\textbf{Student:} A film of $N$ atomic layers has two surfaces with missing bonds. The fraction of bonds lost goes as $1/N$, so I expect the Curie temperature to fall below its bulk value by a fraction proportional to $1/N$. Why should mean-field theory give $1/N^2$?

\textbf{Lecturer:} Your count gives every layer the same weight, so we need a model in which each layer can take its own magnetization. Number the layers $n=1,\dots,N$. Each has $M$ equivalent sites, with periodic boundary conditions in the plane. A site has $z_0\ge 0$ nearest neighbours in its own layer, $z_1\ge 1$ in each adjacent layer, and none farther away. The bulk coordination number is therefore $z=z_0+2z_1$. Each site $i$ carries an Ising spin $\sigma_i=\pm1$, and the energy is
\begin{equation}
H=-J\sum_{\langle ij\rangle}\sigma_i\sigma_j ,\qquad J>0,
\label{eq:H}
\end{equation}
where the sum counts each nearest-neighbour bond once. The model has no applied field and no dipolar energy.

\textbf{Student:} I see no surfaces in that energy.

\textbf{Lecturer:} They are in the list of bonds. Free surfaces means that layer $1$ has no neighbours below it and layer $N$ has none above it. Equal exchange means that every remaining bond has the same $J$, whether it lies within a layer or between layers, at a surface or in the interior.

\textbf{Student:} And what do you mean by mean field when the layers differ from one another?

\textbf{Lecturer:} We use the Gibbs variational principle: at a temperature $T>0$, the equilibrium distribution minimizes the mean energy minus $T$ times the entropy. The mean-field approximation is the premise that we carry out this minimization over distributions in which the spins are independent. Give a spin in layer $n$ the probabilities $(1\pm m_n)/2$ for $\sigma=\pm1$. Its mean is then $m_n$, the reduced magnetization of that layer, with $-1\le m_n\le1$.

For independent spins, the mean of $\sigma_i\sigma_j$ is the product of the two means. There are $Mz_0/2$ bonds inside a layer, since each is shared by two of its sites, and $Mz_1$ bonds between two adjacent layers. Hence
\begin{equation}
\frac{\langle H\rangle}{M}
=-\frac{Jz_0}{2}\sum_{n=1}^{N}m_n^2-Jz_1\sum_{n=1}^{N-1}m_nm_{n+1}
=-\frac{J}{2}\,\mathbf m^{\mathsf T}A\,\mathbf m .
\label{eq:energy}
\end{equation}
Here $\mathbf m$ is the column of the $m_n$, and $A$ is the real symmetric $N\times N$ matrix with $z_0$ on the diagonal, $z_1$ on the two adjacent diagonals, and zeros elsewhere.

The entropies of independent spins add. Inserting the two probabilities into $-k_B\sum p\ln p$ gives $k_B[\ln2-g(m_n)]$ for one spin, where $k_B$ is the Boltzmann constant and
\begin{equation}
g(m)=\frac{1+m}{2}\ln(1+m)+\frac{1-m}{2}\ln(1-m).
\label{eq:g}
\end{equation}
The free energy divided by $M$, measured from its value at $\mathbf m=0$, is thus
\begin{equation}
f(\mathbf m)=-\frac{J}{2}\,\mathbf m^{\mathsf T}A\,\mathbf m+k_BT\sum_{n=1}^{N}g(m_n).
\label{eq:f}
\end{equation}
We define the mean-field Curie temperature $T_c(N)$ as the temperature below which the minimum of $f$ lies at $\mathbf m\ne0$.

\textbf{Student:} I expected a self-consistency equation with a hyperbolic tangent.

\textbf{Lecturer:} It is the condition for that minimum. Differentiating \eqref{eq:g} gives
\begin{equation}
g'(m)=\frac12\ln\frac{1+m}{1-m}=\operatorname{artanh}m .
\end{equation}
The continuous function $f$ has a minimum on the closed domain $|m_n|\le1$. Because $g'$ diverges at $m=\pm1$ while the energy has a finite slope, moving inward from the boundary lowers $f$. The minimum is therefore in the interior, where $\partial f/\partial m_n=0$. This reads
\begin{equation}
m_n=\tanh\!\left[\frac{J}{k_BT}\bigl(z_0m_n+z_1m_{n-1}+z_1m_{n+1}\bigr)\right],
\qquad m_0=m_{N+1}=0 .
\label{eq:sc}
\end{equation}

\textbf{Student:} You promised free surfaces, and now you pin the magnetization to zero at both ends.

\textbf{Lecturer:} The zeros sit in layers $0$ and $N+1$, which contain no spins. For $N\ge2$, the derivative of \eqref{eq:energy} with respect to $m_1$ contains $z_0m_1+z_1m_2$ and no third term. Writing $m_0=0$ gives that equation the same form as the interior ones, and $m_{N+1}=0$ does the same at the other surface. The physical surface values $m_1$ and $m_N$ remain free to vary.

\textbf{Student:} Suppose we now linearize the hyperbolic tangent. That tells us when a small magnetization can appear. It could miss a jump to a large magnetization at some higher temperature.

\textbf{Lecturer:} Then keep the whole of $f$. Integrate the power series of $\operatorname{artanh}m$ term by term, starting from $g(0)=0$:
\begin{equation}
g(m)=\sum_{k=1}^{\infty}\frac{m^{2k}}{2k(2k-1)}=\frac{m^2}{2}+r(m),
\qquad r(m)=\frac{m^4}{12}+\frac{m^6}{30}+\cdots .
\end{equation}
Every coefficient of $r$ is positive, so $r$ is at least its first term. For $|m|\le1$, each power in $r$ is at most $m^4$, so $r(m)\le r(1)\,m^4$. With $g(1)=\ln2$ this gives
\begin{equation}
\frac{m^4}{12}\le r(m)\le\left(\ln2-\frac12\right)m^4 .
\label{eq:r}
\end{equation}
Let $\lambda_{\max}$ be the largest eigenvalue of $A$, and write $|\mathbf m|^2=\sum_n m_n^2$. By the Rayleigh principle for real symmetric matrices, $\mathbf m^{\mathsf T}A\,\mathbf m\le\lambda_{\max}|\mathbf m|^2$, and a nonzero vector gives equality precisely when it is an eigenvector for $\lambda_{\max}$. Combining this with the lower bound in \eqref{eq:r},
\begin{equation}
f(\mathbf m)\ge\frac12\bigl(k_BT-J\lambda_{\max}\bigr)|\mathbf m|^2+\frac{k_BT}{12}\sum_{n=1}^{N}m_n^4 .
\label{eq:lower}
\end{equation}
If $k_BT\ge J\lambda_{\max}$, the right side is positive for every $\mathbf m\ne0$, large or small. The unmagnetized state is then the unique minimum, which excludes your jump.

\textbf{Student:} That shows there is no order above a certain temperature. It does not show that there is order below it.

\textbf{Lecturer:} For that, take $\mathbf m=a\mathbf v$, where $\mathbf v$ is a unit eigenvector for $\lambda_{\max}$ and $0<a\le1$. Since $\sum_n v_n^4\le1$, the upper bound in \eqref{eq:r} gives
\begin{equation}
f(a\mathbf v)\le\frac12\bigl(k_BT-J\lambda_{\max}\bigr)a^2+k_BT\left(\ln2-\frac12\right)a^4 .
\end{equation}
If $k_BT<J\lambda_{\max}$, the quadratic term is negative and outweighs the quartic term for small enough $a$. Then $f$ takes negative values, and its minimum cannot be at $\mathbf m=0$. The two statements together prove
\begin{equation}
k_BT_c(N)=J\lambda_{\max}.
\label{eq:Tclam}
\end{equation}
The order also sets in continuously. Below $T_c$ the minimum has $f<0$, so the right side of \eqref{eq:lower} is negative there. The Cauchy--Schwarz inequality gives $\sum_n m_n^4\ge|\mathbf m|^4/N$, and therefore
\begin{equation}
\frac{|\mathbf m|^2}{N}\le\frac{6\,(T_c-T)}{T},
\end{equation}
which tends to zero as $T$ rises to $T_c$.

\textbf{Student:} You forced the magnetization to be uniform within each layer. Could a pattern that varies in the plane order at a higher temperature?

\textbf{Lecturer:} Give each site its own mean, and let $u_n$ be the root mean square of those means in layer $n$. By the Cauchy--Schwarz inequality, the sum of products over the bonds inside layer $n$ is at most $Mz_0u_n^2/2$. The sum over the bonds between layers $n$ and $n+1$ is at most $Mz_1u_nu_{n+1}$. The energy divided by $M$ is thus at least $-\frac12J\,\mathbf u^{\mathsf T}A\,\mathbf u$, while the entropy term is at least $\frac12k_BT|\mathbf u|^2$, and strictly more for a nonzero pattern. For $k_BT\ge J\lambda_{\max}$ every such pattern again has positive free energy, so \eqref{eq:Tclam} stands.

\textbf{Student:} Then we need the largest eigenvalue of a matrix of arbitrary size.

\textbf{Lecturer:} Written in components, the eigenvalue problem is
\begin{equation}
z_0v_n+z_1(v_{n-1}+v_{n+1})=\lambda v_n,\qquad v_0=v_{N+1}=0 .
\label{eq:eig}
\end{equation}
Try $v_n=\sin(qn)$, leaving the normalization aside. It satisfies $v_0=0$ for any $q$. The addition theorem gives
\begin{equation}
\sin[q(n-1)]+\sin[q(n+1)]=2\cos q\,\sin(qn),
\end{equation}
so the difference equation holds with $\lambda=z_0+2z_1\cos q$. The remaining condition, $\sin[q(N+1)]=0$, is met by
\begin{equation}
q_j=\frac{j\pi}{N+1},\qquad \lambda_j=z_0+2z_1\cos\frac{j\pi}{N+1},\qquad j=1,\dots,N .
\label{eq:spectrum}
\end{equation}
The denominator is $N+1$ because the two zeros, at $n=0$ and $n=N+1$, are $N+1$ layer spacings apart.

\textbf{Student:} You guessed those vectors. There might be another one, perhaps localized at a surface, with a larger eigenvalue.

\textbf{Lecturer:} Count them. Each $q_j$ lies strictly between $0$ and $\pi$, so $v_1=\sin q_j\ne0$ and none of the vectors vanishes. The cosine decreases strictly on that interval, so the $N$ eigenvalues are distinct. An $N\times N$ matrix has no more than $N$ eigenvalues, so the list is complete. The largest belongs to $j=1$:
\begin{equation}
k_BT_c(N)=J\left(z_0+2z_1\cos\frac{\pi}{N+1}\right),\qquad
v_n=\sin\frac{\pi n}{N+1}.
\label{eq:Tc}
\end{equation}
This profile is positive in every layer, symmetric about the middle of the film, and smallest at the surfaces.

\textbf{Student:} The surface spins have fewer neighbours. Why can they not stay disordered until some lower temperature?

\textbf{Lecturer:} Take a minimum of $f$ below $T_c$ and replace each $m_n$ by $|m_n|$. This leaves the entropy and the in-layer energy unchanged and cannot raise the interlayer energy. The new vector is therefore also a minimum and obeys \eqref{eq:sc}. If one of its components vanished, \eqref{eq:sc} would require the sum of the two neighbouring components to vanish. Both are nonnegative, so both would be zero. Repeating the argument would make every layer zero, which contradicts $T<T_c$. All layers thus become magnetized at the same temperature.

\textbf{Student:} We still need the bulk value, and in the same approximation.

\textbf{Lecturer:} Remove the surfaces by joining the last layer to the first in a periodic stack of at least three layers. Every site now has $z$ neighbours, and the argument leading to \eqref{eq:Tclam} applies to the matrix of this stack. Since $2m_nm_{n+1}\le m_n^2+m_{n+1}^2$, its quadratic form is at most $z|\mathbf m|^2$, and a uniform vector attains that bound. Its largest eigenvalue is $z$, whatever the length of the stack, so $k_BT_c^{\rm bulk}=Jz$. Dividing \eqref{eq:Tc} by this gives the result:
\begin{equation}
\boxed{\;\frac{T_c(N)}{T_c^{\rm bulk}}=\frac{z_0+2z_1\cos\dfrac{\pi}{N+1}}{z_0+2z_1}\;}
\label{eq:result}
\end{equation}
The exchange constant has cancelled. The ratio increases strictly with $N$ and tends to $1$. For $N=1$ it is $z_0/z$, and for $N=2$ it is $(z_0+z_1)/z$. In those two films all sites are equivalent, and the numerator is their number of neighbours.

\textbf{Student:} And where is the inverse square?

\textbf{Lecturer:} Define the fractional reduction $\delta_N=1-T_c(N)/T_c^{\rm bulk}$. With $1-\cos2x=2\sin^2x$, equation \eqref{eq:result} becomes
\begin{equation}
\delta_N=\frac{4z_1}{z}\sin^2x,\qquad x=\frac{\pi}{2(N+1)} .
\label{eq:delta}
\end{equation}
For $0<x\le\pi/4$ we have $0<x-x^3/6\le\sin x\le x$. Squaring and dropping the positive term $x^6/36$ from the lower bound gives $x^2(1-x^2/3)\le\sin^2x\le x^2$. For every $N\ge1$, therefore,
\begin{equation}
\frac{\pi^2z_1}{z(N+1)^2}\left[1-\frac{\pi^2}{12(N+1)^2}\right]\le\delta_N\le\frac{\pi^2z_1}{z(N+1)^2}.
\label{eq:bounds}
\end{equation}
After multiplication by $N^2$, both bounds have the same limit, so
\begin{equation}
\lim_{N\to\infty}N^2\delta_N=\frac{\pi^2z_1}{z_0+2z_1}.
\label{eq:limit}
\end{equation}
The reduction falls as $1/N^2$ for thick films.

\textbf{Student:} I follow each step, but the missing bonds are still a fraction of order $1/N$. What is wrong with my count?

\textbf{Lecturer:} Expanding the squares, with $m_0=m_{N+1}=0$, verifies the identity
\begin{equation}
\frac{\mathbf m^{\mathsf T}A\,\mathbf m}{|\mathbf m|^2}
=z-z_1\,\frac{\sum_{n=0}^{N}(m_{n+1}-m_n)^2}{\sum_{n=1}^{N}m_n^2}.
\label{eq:rayleigh}
\end{equation}
If we restrict $f$ to multiples of one fixed profile, the argument for \eqref{eq:Tclam} gives an ordering temperature equal to $J/k_B$ times this quotient. For the uniform profile $m_n=1$, the numerator of the last fraction has two unit steps, one at each surface, and the denominator is $N$. The quotient is $z-2z_1/N$, the mean coordination number, and the reduction is
\begin{equation}
\delta_N^{\rm uniform}=\frac{2z_1}{zN}.
\label{eq:uniform}
\end{equation}
That is your estimate. For $N\ge3$, however, the uniform vector is no eigenvector: $A$ multiplies its surface components by $z_0+z_1$ and its interior components by $z$. By the Rayleigh principle, its ordering temperature lies strictly below $T_c(N)$.

The sine profile spreads the change over the whole thickness. With $q=\pi/(N+1)$, its steps are
\begin{equation}
v_{n+1}-v_n=2\sin\frac q2\,\cos\!\left[q\left(n+\frac12\right)\right].
\end{equation}
Summed over $n=0,\dots,N$, both $\sin^2(qn)$ and $\cos^2[q(n+\frac12)]$ give $(N+1)/2$, because the numbers $e^{2iqn}$ are the $(N+1)$th roots of unity and add to zero. The last fraction in \eqref{eq:rayleigh} is then $4\sin^2(q/2)$, which reproduces \eqref{eq:delta}. Each step is at most of order $1/N$ and enters squared, and this is the origin of the inverse square.

The plot below compares the two reductions on logarithmic axes for a simple cubic film, $z_0=4$ and $z_1=1$, with the curves drawn continuously through the integer values of $N$. They agree at $N=1$ and $N=2$, where all sites are equivalent. For thicker films your uniform estimate continues with slope $-1$, while the result \eqref{eq:delta} falls below it and approaches the upper bound in \eqref{eq:bounds}, whose slope tends to $-2$.

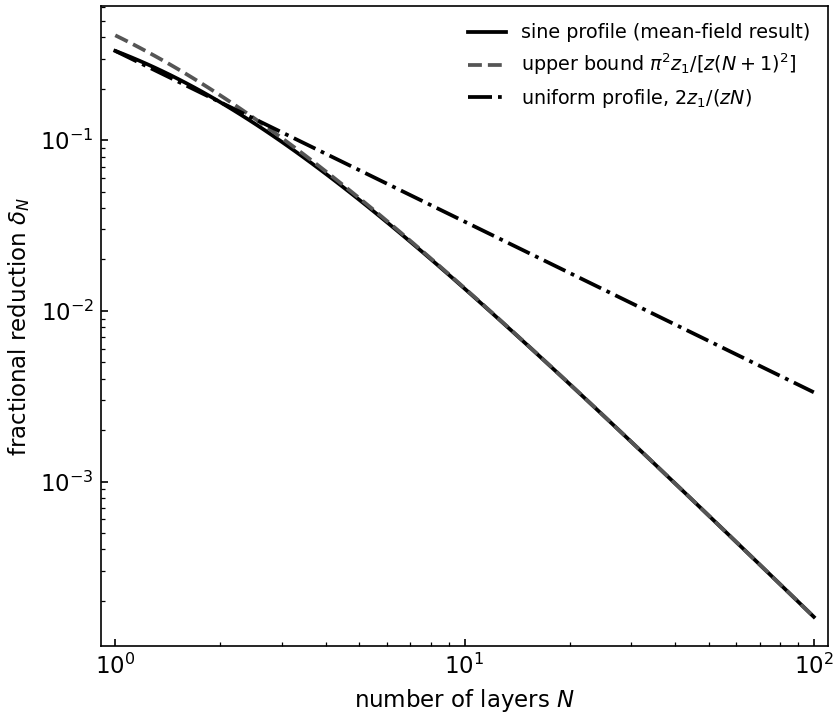

\textbf{Student:} So under which premises may I use the result?

\textbf{Lecturer:} Equation \eqref{eq:result} holds for every $N\ge1$ for the model \eqref{eq:H}, with identical layers, one ferromagnetic nearest-neighbour exchange constant and two free surfaces, treated in the mean-field approximation of independent spins. Both temperatures in the ratio are mean-field temperatures.

\textbf{Student:} Then let us try a simple cubic film of five layers, and let me check its eigenvalue without your sines.

\textbf{Lecturer:} Take the layers parallel to a cube face, so that $z_0=4$, $z_1=1$ and $z=6$, with $N=5$. Put $\mu=\lambda-4$, and let $D_k$ be the determinant of $\lambda\mathbf 1-A$ for $k$ layers. Expansion along the last row gives $D_k=\mu D_{k-1}-D_{k-2}$, with $D_0=1$ and $D_1=\mu$.

\textbf{Student:} Then $D_2=\mu^2-1$, $D_3=\mu^3-2\mu$, $D_4=\mu^4-3\mu^2+1$, and
\begin{equation}
D_5=\mu^5-4\mu^3+3\mu=\mu(\mu^2-1)(\mu^2-3).
\end{equation}
The largest root is $\mu=\sqrt3$, which equals $2\cos(\pi/6)$. It agrees with \eqref{eq:spectrum}, and the ratio is
\begin{equation}
\frac{T_c(5)}{T_c^{\rm bulk}}=\frac{4+\sqrt3}{6}= 0.9553 .
\end{equation}

\textbf{Lecturer:} The profile that becomes unstable at $T_c$ is proportional to $(1/2,\ \sqrt3/2,\ 1,\ \sqrt3/2,\ 1/2)$, so each surface layer has half the amplitude of the central one. The reduction is 4.466\,\%, between the bounds of 4.465\,\% and 4.569\,\% from \eqref{eq:bounds}. Your uniform profile gives the larger value 6.667\,\% from \eqref{eq:uniform}.

To set a temperature scale, assume $J= 10$ meV as a parameter of the model. The model's bulk Curie temperature is then $6J/k_B= 696.3$ K. Its five-layer film orders at $(4+\sqrt3)J/k_B= 665.2$ K, which is lower by 31.1 K.